## Appendix: Flux-independent absorption in the Kubelka–Munk transmission

### Where the assumption enters

A converter film of thickness $d$ holds quantum dots, which absorb the pump, and TiO2 particles, which scatter it. The coordinate $z$ runs from the pumped face, $z=0$, to the exit face, $z=d$. The pump power per area travelling towards the exit is $I(z)$, and that travelling back is $J(z)$. Each flux is isotropic over its hemisphere, the faces do not reflect, and light re-emitted by the dots is not counted. With absorption coefficient $K$ and backscattering coefficient $S$, both defined for these diffuse fluxes,

$$\frac{dI}{dz}=-(K+S)I+SJ,\qquad \frac{dJ}{dz}=(K+S)J-SI,$$

with $I(0)=I_0$ and $J(d)=0$.

The assumption examined here is that $K$ does not depend on the flux. Together with uniform composition it makes the equations linear with constant coefficients. Let $a=1+K/S=\cosh 2\eta$, $b=\sqrt{a^2-1}=\sinh 2\eta$, $X=bSd$ and $x=bS(d-z)$. The normalised fluxes $i=I/I_0$ and $j=J/I_0$ are then

$$i=\frac{\sinh(x+2\eta)}{D},\qquad j=\frac{\sinh x}{D},\qquad D=\sinh(X+2\eta)=a\sinh X+b\cosh X .$$

Their values at the faces give

$$T=\frac{b}{D},\qquad R=\frac{\sinh X}{D},\qquad A=1-R-T,$$

where $A$ is the absorbed pump fraction. For $X\to\infty$ the reflectance is $R_\infty=e^{-2\eta}$, so that $K/S=(1-R_\infty)^2/(2R_\infty)$.

### Absorption that depends on the flux

Let the film contain $n$ dots per volume. In the model a dot in its ground state has absorption cross-section $\sigma$. An excited dot does not absorb the pump, and it returns to the ground state with lifetime $\tau$.

A flux that is isotropic over a hemisphere produces a fluence rate of twice its value, so a dot is exposed to $2(I+J)$. For photon energy $h\nu$ and ground-state fraction $g$, the steady state requires

$$g\,\frac{2\sigma(I+J)}{h\nu}=\frac{1-g}{\tau}
\quad\Rightarrow\quad
g=\frac{1}{1+(I+J)/P},\qquad P=\frac{h\nu}{2\sigma\tau}.$$

The power absorbed per volume is $2n\sigma g(I+J)$. Hence $K=K_0g$ with $K_0=2n\sigma$. With $\varepsilon=I_0/P$, the first-order change of the coefficient is

$$\delta K=-\varepsilon K_0(i+j).$$

From here on, $a$, $b$, $\eta$, $i$, $j$, $R$, $T$ and $A$ are evaluated with $K_0$, and $S$ is kept independent of flux.

### First correction

The flux changes obey

$$\delta i'=-(K_0+S)\delta i+S\,\delta j-i\,\delta K,\qquad
\delta j'=(K_0+S)\delta j-S\,\delta i+j\,\delta K,$$

with $\delta i(0)=\delta j(d)=0$. Let $\tilde i(z)=j(d-z)$ and $\tilde j(z)=i(d-z)$. These are the fluxes for unit illumination of the exit face. They solve the unperturbed equations with $\tilde i(0)=0$ and $\tilde j(d)=1$. Substitution gives

$$\frac{d}{dz}\left(\delta i\,\tilde j-\delta j\,\tilde i\right)=-\delta K\,(i\tilde j+j\tilde i).$$

Integration over the film leaves $\delta T=\delta i(d)$ on the left. Replacing $(\tilde i,\tilde j)$ by $(i,j)$ in the same identity leaves $\delta R=\delta j(0)$. Therefore

$$\delta T=\varepsilon K_0\int_0^d(i+j)(i\tilde j+j\tilde i)\,dz,\qquad
\delta R=2\varepsilon K_0\int_0^d(i+j)\,ij\,dz .$$

Both integrands are positive inside the film, so saturation raises $T$ and $R$ and lowers $A$.

For the integrals, set $y=x+\eta$ and $u=X+\eta$. Then $K_0/(bS)=\tanh\eta$, and

$$i+j=\frac{2\cosh\eta\,\sinh y}{D},\qquad ij=\frac{\cosh^2y-\cosh^2\eta}{D^2},$$

$$i\tilde j+j\tilde i=\frac{\cosh(u+\eta)\cosh2\eta-\cosh(2y-u-\eta)}{D^2}.$$

Integrating over $y$ from $\eta$ to $u$ gives

$$\boxed{\delta R=\frac{4\varepsilon\sinh\eta}{3D^3}\,Q,\qquad Q=(\cosh u-\cosh\eta)^2(\cosh u+2\cosh\eta)}$$

$$\boxed{\delta T=\frac{4\varepsilon\sinh\eta}{3D^3}\left[D(\sinh^3u-\sinh^3\eta)-\cosh(u+\eta)\,Q\right]}$$

and $\delta A=-\delta R-\delta T$.

For a thick film, $X\to\infty$, the first formula reduces to $\delta R_\infty=\tfrac23\varepsilon R_\infty(1-R_\infty)$. If the changed reflectance is inserted into $K/S=(1-R_\infty)^2/(2R_\infty)$, the inferred ratio shifts by

$$\frac{\delta(K/S)}{K/S}=-\frac{2}{3}\,\varepsilon\,(1+R_\infty).$$

The factor $\varepsilon(1+R_\infty)$ is the fractional loss of absorption at the pumped face. The factor $2/3$ accounts for the decay of the flux with depth.

### Size in a quantum-dot film with TiO2

The film is 50 µm thick and receives 100 W/cm² of diffuse pump light at 450 nm. The photon energy is 2.76 eV. The compiled band gap of rutile TiO2 is 3.05 eV (Jiangang He 2017), which is larger. The model therefore gives the scatterers no band-to-band absorption and assigns $K_0$ to the dots.

The assumed parameters are $K_0=$ 200 cm⁻¹, $S=$ 400 cm⁻¹, $\sigma=$ 10⁻¹⁵ cm² and $\tau=$ 20 ns. They imply a dot density of 1.00 × 10¹⁷ cm⁻³, a saturation flux $P=$ 1.10 × 10⁴ W/cm² and $\varepsilon=$ 0.00906.

| Pump fraction | Constant $K_0$ | First-order change | Relative change (%) |
|---|---|---|---|
| Transmitted, $T$ | 0.0914 | 5.19 × 10⁻⁴ | 0.568 |
| Reflected, $R$ | 0.378 | 0.00137 | 0.361 |
| Absorbed, $A$ | 0.530 | −0.00189 | −0.356 |

The transmitted fraction has the largest relative change of the three. To first order every change is proportional to $I_0$, $\sigma$ and $\tau$ when $K_0$, $S$, $d$ and $h\nu$ are held fixed. For a thick film of the same composition, the ratio $K/S$ inferred from reflectance shifts by −0.835 %.

The first correction, given by the boxed formulas and $\delta A=-\delta R-\delta T$, is plotted relative to $T$, $R$ and $A$ against the film thickness, with $K_0=$ 200 cm⁻¹, $S=$ 400 cm⁻¹ and $\varepsilon=$ 0.00906 held fixed. The sign of $\delta A$ is reversed so that all three curves are positive. In the thinnest films shown the absorbed fraction has the largest relative change, whereas in thick films the transmitted fraction does.

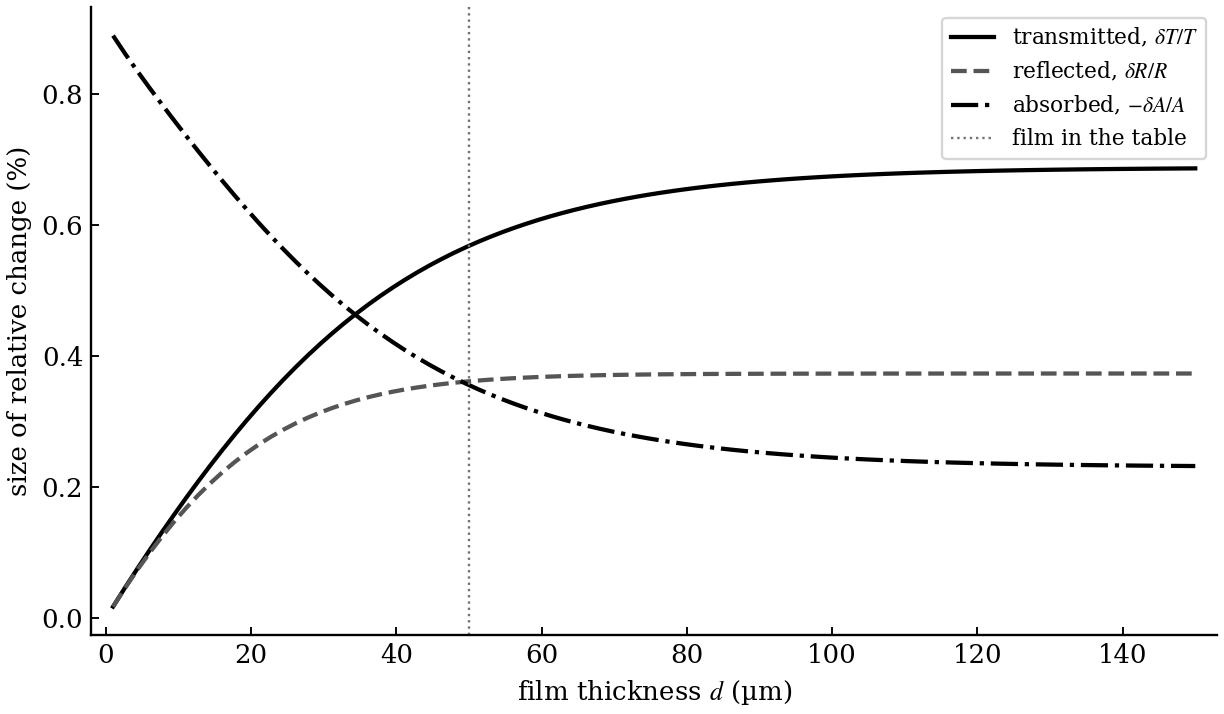

### Comparison with the full saturation law

The law $K=K_0/(1+\varepsilon\varphi)$, with $\varphi=i+j$ and $\psi=i-j$, can also be treated without expansion. The flux equations become $\varphi'=-(K+2S)\psi$ and $\psi'=-K\varphi$. Dividing them, and using $\varphi=\psi=t$ at the exit face, where $t$ is the transmitted fraction, gives

$$\psi^2(\varphi)=t^2+2\int_t^{\varphi}\frac{K_0v\,dv}{K_0+2S(1+\varepsilon v)} .$$

At the pumped face $\varphi_0+\psi(\varphi_0)=2$, and the reflectance is $\varphi_0-1$. The thickness that belongs to a transmission $t$ is

$$d(t)=\int_t^{\varphi_0}\frac{d\varphi}{(K+2S)\,\psi(\varphi)} .$$

With the uncorrected $t=T$, this thickness differs from the film thickness by a fraction 0.0025. With $t=T+\delta T$, the fraction falls to 5.5 × 10⁻⁷. For these parameters the first correction thus removes more than nine tenths of the thickness mismatch caused by taking $K$ as constant.